# How do I get interplanar force constants out of a phonon branch?

I am modelling lattice vibrations in a body-centred cubic wiring metal and have frequencies along [110] for all three polarisations. I would like to turn each branch into force constants between whole (110) planes. How does the Fourier inversion follow from the equations of motion, how are the plane constants related to the atomic ones, and how do they give the sound velocity? I have only a few equally spaced frequencies per branch, so I also need a version of the integral that works with those.

---

## Answer

For a branch of fixed polarisation, with plane spacing $d$ and $\theta=qd$,

$$M\omega^2(\theta)=\sum_{n\ge1}P_n\,(1-\cos n\theta),\qquad P_n=-\frac{2M}{\pi}\int_0^{\pi}\omega^2(\theta)\cos n\theta\;d\theta .$$

Here $P_n$ is twice the sum of the atomic constants over plane $n$; the factor 2 counts planes $+n$ and $-n$.

### Premises

1. The crystal is harmonic, with one atom of mass $M$ at each point $\mathbf R$ of a Bravais lattice. The force on an atom is $-\sum_{\mathbf R'}\Phi(\mathbf R-\mathbf R')\,\mathbf u(\mathbf R')$, where $\Phi$ is a real $3\times3$ matrix.
2. A Bravais lattice has inversion symmetry, so $\Phi(-\mathbf R)=\Phi(\mathbf R)$. A rigid shift of the crystal produces no force, so $\sum_{\mathbf R}\Phi(\mathbf R)=0$.
3. The coupling falls off fast enough that $\sum_{\mathbf R}R^2|\Phi(\mathbf R)|$ converges.
4. The wavevector is $\mathbf q=q\hat{\mathbf n}$, with $\hat{\mathbf n}$ normal to a family of lattice planes of spacing $d$. Symmetry fixes the real unit polarisation vector $\mathbf e$ along the whole line.

### Step 1: from atoms to a scalar sum

Insert $\mathbf u(\mathbf R)=\mathbf e\,e^{i(\mathbf q\cdot\mathbf R-\omega t)}$ into the equation of motion:

$$M\omega^2\mathbf e=\sum_{\mathbf R}\Phi(\mathbf R)\,e^{-i\mathbf q\cdot\mathbf R}\,\mathbf e .$$

Inversion symmetry pairs $\mathbf R$ with $-\mathbf R$ and turns the exponential into $\cos\mathbf q\cdot\mathbf R$. Subtracting $\sum_{\mathbf R}\Phi(\mathbf R)\,\mathbf e=0$ and projecting on $\mathbf e$ gives

$$M\omega^2=\sum_{\mathbf R\neq0}k(\mathbf R)\,(1-\cos\mathbf q\cdot\mathbf R),\qquad k(\mathbf R)=-\mathbf e\cdot\Phi(\mathbf R)\,\mathbf e .$$

### Step 2: from atoms to planes

Every lattice point satisfies $\hat{\mathbf n}\cdot\mathbf R=md$ with integer $m$. Hence $\mathbf q\cdot\mathbf R=m\theta$, the same for all atoms of plane $m$. Collect them:

$$K_m=\sum_{\mathbf R\,\in\,\text{plane }m}k(\mathbf R).$$

The plane $m=0$ drops out because $1-\cos0=0$. Inversion gives $K_{-m}=K_m$, so the two sides add:

$$M\omega^2(\theta)=\sum_{n\ge1}P_n(1-\cos n\theta),\qquad P_n=2K_n. \tag{1}$$

The meaning of $K_n$ follows from the force law. If plane $n$ alone is displaced rigidly by $u\,\mathbf e$, an atom in plane 0 feels a force $K_nu=P_nu/2$ along $\mathbf e$.

A branch determines plane sums. Two sets of atomic constants with equal plane sums therefore give the same branch.

### Step 3: the inversion

By (1), $\omega^2$ is even in $\theta$ and has period $2\pi$, so the interval $0\le\theta\le\pi$ contains the whole branch. Premise 3 makes $\sum_n|P_n|$ finite. The series then converges uniformly and may be integrated term by term.

Multiply (1) by $\cos n\theta$, with $n\ge1$, and integrate. For positive integers $m$ and $n$,

$$\int_0^\pi\cos n\theta\,d\theta=0,\qquad \int_0^\pi\cos m\theta\cos n\theta\,d\theta=\frac{\pi}{2}\,\delta_{mn}.$$

One term survives, with the minus sign it has in (1):

$$M\int_0^\pi\omega^2\cos n\theta\,d\theta=-\frac{\pi}{2}P_n
\quad\Longrightarrow\quad
P_n=-\frac{2M}{\pi}\int_0^\pi\omega^2\cos n\theta\,d\theta. \tag{2}$$

Integrating (1) without a cosine factor gives a sum rule:

$$\frac{M}{\pi}\int_0^\pi\omega^2\,d\theta=\sum_{n\ge1}P_n .$$

### Step 4: the sound velocity

Divide (1) by $\theta^2$ and let $\theta\to0$. Each term obeys $0\le(1-\cos n\theta)/\theta^2\le n^2/2$ and tends to $n^2/2$. Premise 3 makes $\sum_n n^2|P_n|$ finite, because $nd\le R$ for every atom of plane $n$. The limit may therefore be taken term by term. With $v=\lim_{q\to0}\omega/q$ and $\theta=qd$,

$$Mv^2=\frac{d^2}{2}\sum_{n\ge1}n^2P_n. \tag{3}$$

### Step 5: a few equally spaced frequencies

Suppose $P_n=0$ for $n>J$, and let the branch be known at $\theta_j=j\pi/J$ for $j=0,\dots,J$. Write $\sum''$ for a sum over these $j$ with its first and last terms halved. For integer $s$, evenness of the cosine gives

$$\sum_{j=0}^{J}{}''\cos s\theta_j=\frac12\sum_{j=-J+1}^{J}e^{i\pi sj/J}=\begin{cases}J,& s\text{ a multiple of }2J\\0,&\text{otherwise,}\end{cases}$$

since the middle expression is a geometric sum over a full period.

Now multiply (1) at $\theta_j$ by $\cos n\theta_j$, with $1\le n\le J$, and sum. The product $\cos m\theta_j\cos n\theta_j$ is half the sum of the cosines with $s=m-n$ and $s=m+n$. For $m,n\le J$ the first contributes when $m=n$, and the second when $m=n=J$. Therefore

$$P_n=-\frac{2Mc_n}{J}\sum_{j=0}^{J}{}''\omega_j^2\cos n\theta_j,\qquad c_n=1\ (n<J),\quad c_J=\tfrac12. \tag{4}$$

For $n<J$ this is the trapezoidal rule applied to (2).

For $J=3$ the cosines are $\pm\frac12$ and $\pm1$. With $X_j=M\omega_j^2$ and $X_0=0$, (4) becomes

$$P_1=\frac{X_2+X_3-X_1}{3},\qquad P_2=\frac{X_1+X_2-X_3}{3},\qquad P_3=\frac{2X_1-2X_2+X_3}{6}. \tag{5}$$

### Step 6: the [110] line of a bcc lattice

The lattice points are $\mathbf R=\frac a2(h,k,l)$, with $h,k,l$ all even or all odd. With $\hat{\mathbf n}=(1,1,0)/\sqrt2$,

$$\hat{\mathbf n}\cdot\mathbf R=\frac{a}{\sqrt2}\,\frac{h+k}{2},\qquad\text{so}\qquad d=\frac{a}{\sqrt2},\quad m=\frac{h+k}{2}.$$

Assume that the couplings have the cubic symmetry of the lattice. Two mirrors leave $\mathbf q$ unchanged: $z\to-z$, and the exchange of $x$ and $y$. Their parities are (even, even) for [110], (even, odd) for $[1\bar10]$ and (odd, even) for [001]. The three pairs differ, so the dynamical matrix cannot mix these directions. Premise 4 holds for the longitudinal branch L and for the transverse branches T1 ($[1\bar10]$) and T2 ([001]).

As an example of the plane sums, join each atom to its first, second and third neighbours by central springs $\alpha_1,\alpha_2,\alpha_3$. Each bond contributes $k(\mathbf R)=\alpha(\mathbf e\cdot\hat{\mathbf R})^2$. Plane 1 holds two first, two second and four third neighbours; plane 2 holds one third neighbour, at $\frac a2(2,2,0)$. Adding the bonds gives

| Branch | $P_1$ | $P_2$ |
|---|---|---|
| L | $\frac83\alpha_1+2\alpha_2+2\alpha_3$ | $2\alpha_3$ |
| T1 | $2\alpha_2+2\alpha_3$ | $0$ |
| T2 | $\frac43\alpha_1+4\alpha_3$ | $0$ |

### Numerical illustration

Take a model bcc wiring metal whose atoms have the mass of tungsten, 183.84 amu, and whose lattice parameter is assumed to be 0.32 nm. The plane spacing is then $d=$ 0.226 nm. The frequencies $\nu=\omega/2\pi$ below are made-up readings for this model, treated as free of error. Couplings beyond plane 3 are assumed to vanish.

| Branch | $\nu(\pi/3)$ / THz | $\nu(2\pi/3)$ / THz | $\nu(\pi)$ / THz |
|---|---|---|---|
| L | 3.19 | 4.86 | 5.37 |
| T1 | 1.47 | 2.64 | 3.18 |
| T2 | 2.21 | 3.78 | 4.23 |

For the L branch, $X_j=M(2\pi\nu_j)^2$ gives $X_1=$ 123 N/m, $X_2=$ 285 N/m and $X_3=$ 348 N/m. Applying (5) and then (3) to each branch yields

| Branch | $P_1$ / (N/m) | $P_2$ / (N/m) | $P_3$ / (N/m) | $v$ / (km/s) |
|---|---|---|---|---|
| L | 170 | 19.9 | 3.92 | 4.89 |
| T1 | 59.9 | −3.94 | 0.994 | 2.11 |
| T2 | 110 | 5.14 | −1.84 | 3.09 |

Three consequences follow for the model:

- **Sound velocity.** The ratio $\omega/q$ at the first L reading is 4.33 km/s, below the long-wave value $v$ in the table. The same ordering holds for T1 and T2. Equation (3) supplies the extrapolation to $q=0$.
- **Sign.** $P_2$ of T1 is negative. Displacing plane 2 along $[1\bar10]$ pushes an atom in plane 0 the opposite way. The three-spring example has $P_2=0$ for T1, so it cannot reproduce this branch.
- **Range.** $P_3$ of L is nonzero, so some atoms at least $3d=$ 0.679 nm apart must be coupled.

How do the three branches run between and below the few readings? The curves show $\nu=\omega/2\pi$ from (1) against $\theta/\pi$, with $M=$ 183.84 amu and the constants $P_1$, $P_2$ and $P_3$ of each branch held at their values in the table. Each curve starts from zero, passes through its three readings and rises all the way to $\theta=\pi$, with L highest and T1 lowest.

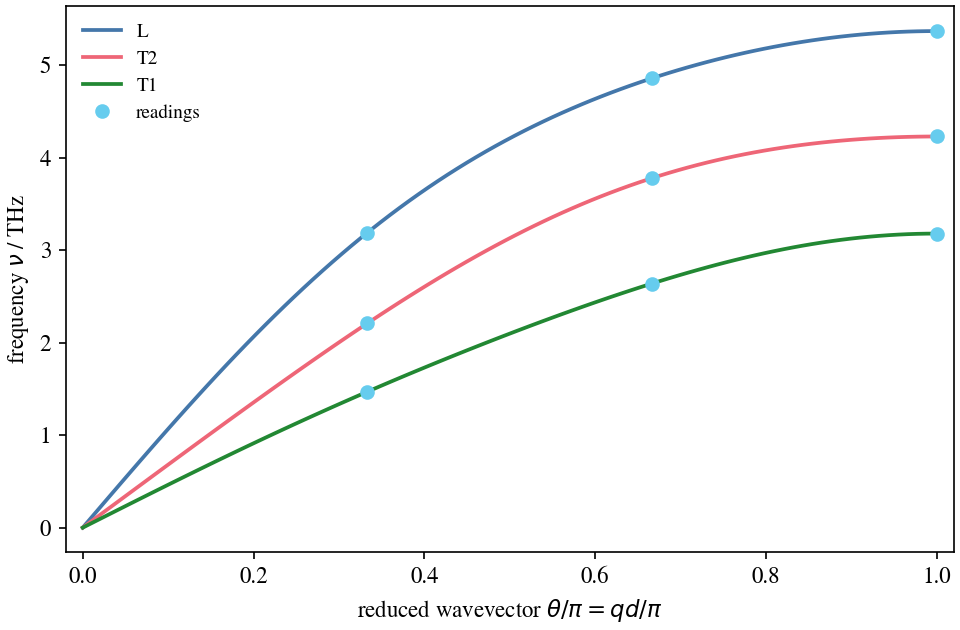

